# Radiative cooling curve of a lamp-heated wafer

Consider a spike anneal in which the lamps are switched off at the peak temperature. Under the premises of Section 1, among them heat loss by radiation alone, constant emissivity and heat capacity, and cold black walls, the wafer temperature then follows a closed formula in which $T^{-3}$ grows linearly with time. This tutorial derives that formula from the heat equation, turns it into cooling rates and times, bounds the effect of two of its premises, and applies it to a wafer leaving a spike peak.

## 1. Premises and conventions

All temperatures $T$ in formulas are absolute. Time $t$ starts when the lamps go off, and $T_0$ is the wafer temperature at that moment. The wafer has thickness $h$, mass density $\rho$, specific heat $c$ and thermal conductivity $k$. Here $h$ and $c$ are not the Planck constant and the speed of light. The Stefan–Boltzmann constant is $\sigma$.

The derivation uses these premises:

1. **Radiation alone.** For $t>0$ the wafer absorbs no lamp light, and it exchanges no heat with gas or supports. No heat is released or consumed inside it.
2. **Constant total emissivity.** Each face emits the power per area $\varepsilon\sigma T_s^4$, where $T_s$ is the temperature of that face. The total hemispherical emissivity $\varepsilon$ covers all wavelengths and all directions of the half space. It is the same for both faces and independent of temperature.
3. **Cold black walls.** The walls absorb all radiation that reaches them, so nothing emitted by the wafer returns. Their own emission is set to zero. Section 6 removes this second part.
4. **Flat, laterally uniform wafer.** The temperature depends on depth and time alone, and no heat leaves through the edge. Since the faces are flat, neither face irradiates itself.
5. **Constant $\rho$, $c$, $h$ and $k$** over the temperature range considered.
6. **Thermally thin wafer.** The temperature difference across the thickness is so small that one temperature $T(t)$ describes the wafer. Section 3 turns this into a condition on $\varepsilon$, $h$ and $k$.

## 2. From the heat equation to an energy balance

Let $z$ run through the thickness from $-h/2$ to $h/2$. Inside the wafer, energy conservation and Fourier's law give

$$\rho c\,\frac{\partial T}{\partial t}=k\,\frac{\partial^2 T}{\partial z^2}.$$

Both faces emit equally, and we take the starting profile to be symmetric about $z=0$. The profile then stays symmetric, and both faces have the same temperature $T_s$. The heat conducted to each face must equal the power it emits:

$$-k\left.\frac{\partial T}{\partial z}\right|_{h/2}=q,\qquad +k\left.\frac{\partial T}{\partial z}\right|_{-h/2}=q,\qquad q=\varepsilon\sigma T_s^4.$$

The signs differ because the outward direction is $+z$ at one face and $-z$ at the other.

Now integrate the heat equation over the thickness. With the mean temperature

$$\bar T(t)=\frac1h\int_{-h/2}^{h/2}T(z,t)\,dz,$$

the left side becomes $\rho c h\,d\bar T/dt$. The right side is the difference of $k\,\partial T/\partial z$ between the two faces, which is $-q-q$. Hence

$$\rho c h\,\frac{d\bar T}{dt}=-2\varepsilon\sigma T_s^4.$$

The factor 2 counts the two emitting faces. The factor $\rho c h$ is the heat capacity per area of wafer, with the area counted once.

This balance contains two temperatures: the mean, which measures the stored heat, and the surface temperature, which sets the emission. The thin-wafer premise merges them into one temperature $T$:

$$\boxed{\rho c h\,\frac{dT}{dt}=-2\varepsilon\sigma T^4}$$

## 3. What "thermally thin" requires

To size the difference between $\bar T$ and $T_s$, hold the emitted flux $q$ fixed and look for a profile that keeps its shape while it cools. Try

$$T(z,t)=T_s(t)+\frac{q}{kh}\left(\frac{h^2}{4}-z^2\right).$$

Its second derivative gives $k\,\partial^2T/\partial z^2=-2q/h$ at every depth. The heat equation is therefore satisfied if every plane cools at the common rate $2q/(\rho c h)$. At $z=h/2$ the slope gives $-k\,\partial T/\partial z=q$, as the face requires, and the other face follows by symmetry.

The centre is hotter than the faces by

$$T(0,t)-T_s=\frac{qh}{4k}.$$

The average of $h^2/4-z^2$ over the thickness is $h^2/4-h^2/12=h^2/6$, so the mean exceeds the surface temperature by

$$\bar T-T_s=\frac{qh}{6k}.$$

Write this difference as $\eta\bar T$. The emission is then proportional to $T_s^4=\bar T^4(1-\eta)^4$. Because $T_s$ is positive, $\eta$ lies between 0 and 1, and Bernoulli's inequality gives $(1-\eta)^4\ge 1-4\eta$. Using $\bar T$ in place of $T_s$ thus overstates the emission by no more than the fraction $4\eta$ of the value computed with $\bar T$. Since $T_s\le\bar T$, the flux obeys $q\le\varepsilon\sigma\bar T^4$, and so

$$4\eta\le\frac{2\,\varepsilon\sigma\bar T^3h}{3k}.$$

For this profile, the wafer is thermally thin when the right side is much smaller than 1. The bound grows with $\bar T^3$, so during cooling it is largest at the start.

## 4. Solving the balance

Collect the constants in

$$B=\frac{2\varepsilon\sigma}{\rho c h},\qquad\text{so that}\qquad \frac{dT}{dt}=-BT^4,\quad T(0)=T_0.$$

For $T>0$ we may divide by $T^4$. The chain rule then gives

$$\frac{d}{dt}\,T^{-3}=-3T^{-4}\frac{dT}{dt}=3B.$$

The two minus signs cancel: as the wafer cools, $T^{-3}$ rises, and it does so at a constant rate. Integrating from 0 to $t$ yields

$$\boxed{\frac{1}{T(t)^3}=\frac{1}{T_0^3}+\frac{6\varepsilon\sigma t}{\rho c h}}$$

The 6 is the product of the 2 from the faces and the 3 from differentiating $T^{-3}$. The right side is positive for all $t\ge0$, so $T$ stays positive and the division was allowed throughout. The function $BT^4$ has a continuous derivative, so the initial value problem has no second solution.

Setting $t=0$ in the differential equation gives the initial cooling rate, counted positive for falling temperature:

$$\boxed{R_0=-\left.\frac{dT}{dt}\right|_{0}=\frac{2\varepsilon\sigma T_0^4}{\rho c h}}$$

An energy audit confirms the bookkeeping. Integrating the balance from 0 to $t$ gives

$$2\varepsilon\sigma\int_0^t T(t')^4\,dt'=\rho c h\,\bigl(T_0-T(t)\bigr).$$

The radiation emitted by both faces equals the heat given up by the wafer.

## 5. Times, rates and the shape of the curve

Define the time

$$\tau=\frac{\rho c h}{6\varepsilon\sigma T_0^3}=\frac{T_0}{3R_0}.$$

Multiplying the cooling law by $T_0^3$ and taking the cube root gives

$$T(t)=T_0\left(1+\frac{t}{\tau}\right)^{-1/3}.$$

Solving for $t$ gives the time at which the wafer passes a lower temperature $T_1$:

$$t_1=\tau\left[\left(\frac{T_0}{T_1}\right)^3-1\right].$$

The cooling rate at that moment follows from $dT/dt=-BT^4$:

$$R(T_1)=R_0\left(\frac{T_1}{T_0}\right)^4.$$

Three consequences are useful in reading a temperature trace.

**Thickness scales time.** For fixed $T_0$, the curve depends on $t/\tau$ alone, and $\tau$ is proportional to $h/\varepsilon$. Doubling the thickness doubles the time to each temperature; doubling the emissivity of both faces halves it.

**A plot of $T^{-3}$ against $t$ is straight.** If its slope is $m$, then $\varepsilon=m\rho c h/(6\sigma)$. Under the stated premises, a recorded cooling curve therefore gives the emissivity once $\rho c h$ is known.

**The initial rate underestimates the time.** Differentiating $dT/dt=-BT^4$ once more gives

$$\frac{d^2T}{dt^2}=-4BT^3\frac{dT}{dt}=4B^2T^7>0.$$

The curve bends upward and lies above its initial tangent. For a drop $\Delta T=T_0-T_1$, the tangent predicts the time $\Delta T/R_0$. With $x=\Delta T/T_0$, the ratio of the true time to this estimate is

$$\frac{t_1}{\Delta T/R_0}=\frac{(1-x)^{-3}-1}{3x}=\frac{1-x+x^2/3}{(1-x)^3}=1+2x+\dots$$

The first equality uses $\Delta T/R_0=3\tau x$. The second puts both terms over $(1-x)^3$ and uses $1-(1-x)^3=3x-3x^2+x^3$. To first order in $x$, the correction is twice the fractional temperature drop.

## 6. Walls that are not at zero temperature

Suppose the black walls have the uniform temperature $T_w<T_1$. They irradiate each face with $\sigma T_w^4$ per area. As an additional premise, let each face absorb the fraction $\varepsilon$ of this radiation throughout the cooling. The balance becomes

$$\rho c h\,\frac{dT}{dt}=-2\varepsilon\sigma\left(T^4-T_w^4\right).$$

The net loss vanishes at $T=T_w$, as thermal equilibrium demands. Separating variables gives the time to reach $T_1$:

$$t_w=\frac1B\int_{T_1}^{T_0}\frac{dT}{T^4-T_w^4}.$$

To integrate, split the fraction:

$$\frac{1}{T^4-T_w^4}=\frac{1}{2T_w^2}\left(\frac{1}{T^2-T_w^2}-\frac{1}{T^2+T_w^2}\right).$$

The two parts integrate to a logarithm and an arctangent. In the scaled variables $u=T_1/T_0$ and $w=T_w/T_0$, and with $1/(BT_0^3)=3\tau$, the result is

$$t_w=3\tau\,[G(1)-G(u)],\qquad G(y)=\frac{1}{4w^3}\ln\frac{y-w}{y+w}-\frac{1}{2w^3}\arctan\frac{y}{w}.$$

A simple pair of bounds shows when the cold-wall formula suffices. Throughout the integration $T\ge T_1$, and therefore

$$\frac{1}{T^4}<\frac{1}{T^4-T_w^4}\le\frac{1}{T^4}\,\frac{1}{1-(T_w/T_1)^4}.$$

Integrating each member gives

$$t_1<t_w<\frac{t_1}{1-(T_w/T_1)^4}.$$

The upper inequality is strict because equality in the integrand holds at the end point $T=T_1$ alone. Warm walls thus lengthen the cooling time, and the fourth power of $T_w/T_1$ controls by how much. "Cold" means that this fourth power is much smaller than 1 at the lowest temperature of interest.

## 7. Numerical illustration: cooling from a spike peak

Consider a model of a silicon wafer with thickness 775 µm, cooling from 1050 °C. The absolute starting temperature is $T_0=$ 1323.15 K. The model uses these assumed constant parameters:

- density $\rho=$ 2300 kg/m³;
- specific heat $c=$ 900 J/(kg K);
- total emissivity $\varepsilon=$ 0.7 per face;
- thermal conductivity $k=$ 20 W/(m K).

The times and rates below belong to this model.

**Step 1: heat capacity per area.** The product $\rho c h$ is 1604 J/(m² K).

**Step 2: emitted power.** At the peak, each face emits $\varepsilon\sigma T_0^4=$ 12.2 W/cm².

**Step 3: initial cooling rate.** Two faces emit, so $R_0=2\varepsilon\sigma T_0^4/(\rho c h)=$ 152 K/s.

**Step 4: time scale.** From $\tau=T_0/(3R_0)$ we obtain $\tau=$ 2.91 s.

**Step 5: thinness.** With the flux of Step 2, the profile of Section 3 has a centre 1.18 K hotter than the faces. The bound on the overstated emission is 0.24 percent at $T_0$. The thin-wafer condition is met in this model.

**Step 6: cooling curve.** The table lists the time since lamp-off and the cooling rate for cold walls. Its last column gives the time from Section 6 for black walls at 300 K.

| Wafer temperature (°C) | Time, cold walls (s) | Rate, cold walls (K/s) | Time, walls at 300 K (s) |
|---:|---:|---:|---:|
| 1000 | 0.356 | 130 | 0.357 |
| 900 | 1.26 | 93.7 | 1.27 |
| 800 | 2.54 | 65.6 | 2.55 |
| 600 | 7.21 | 28.8 | 7.27 |

The first row gives the cooling side of the spike: the wafer spends 0.356 s between the peak and a temperature 50 K lower. The initial tangent would give 0.330 s, which is shorter, as Section 5 requires.

Time $t$ since lamp-off is the horizontal axis of the plot, which shows the cold-wall cooling curve and its initial tangent for a wafer of thickness 775 µm and emissivity 0.7 starting at 1050 °C, with $\rho$ and $c$ as listed above. The two lines leave the peak together, but the cooling curve flattens as the wafer cools, and the tangent falls further and further below it.

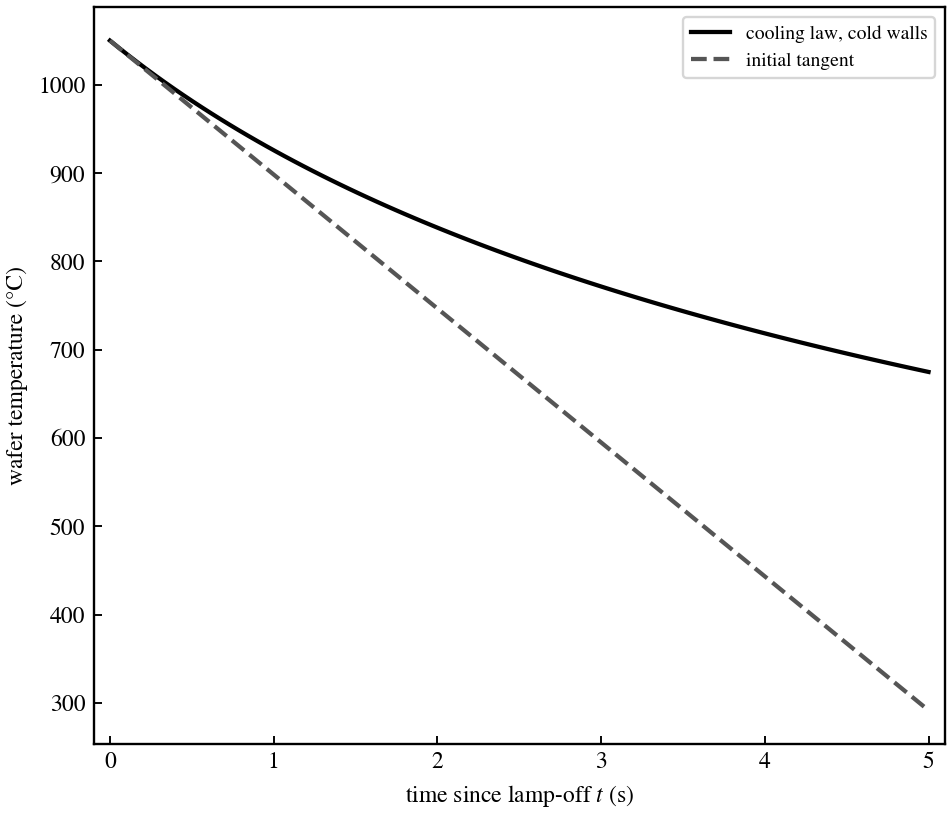

In the last row, the walls at 300 K lengthen the time by 0.80 percent. The bound of Section 6 allows up to 1.4 percent. By the time the cold-wall wafer reaches 600 °C, its two faces together have radiated 72.2 J per square centimetre of wafer area, equal to the heat it has given up.

For this model, the spike peak is therefore followed by cooling at an initial 152 K/s, and the rate has fallen to 28.8 K/s at 600 °C.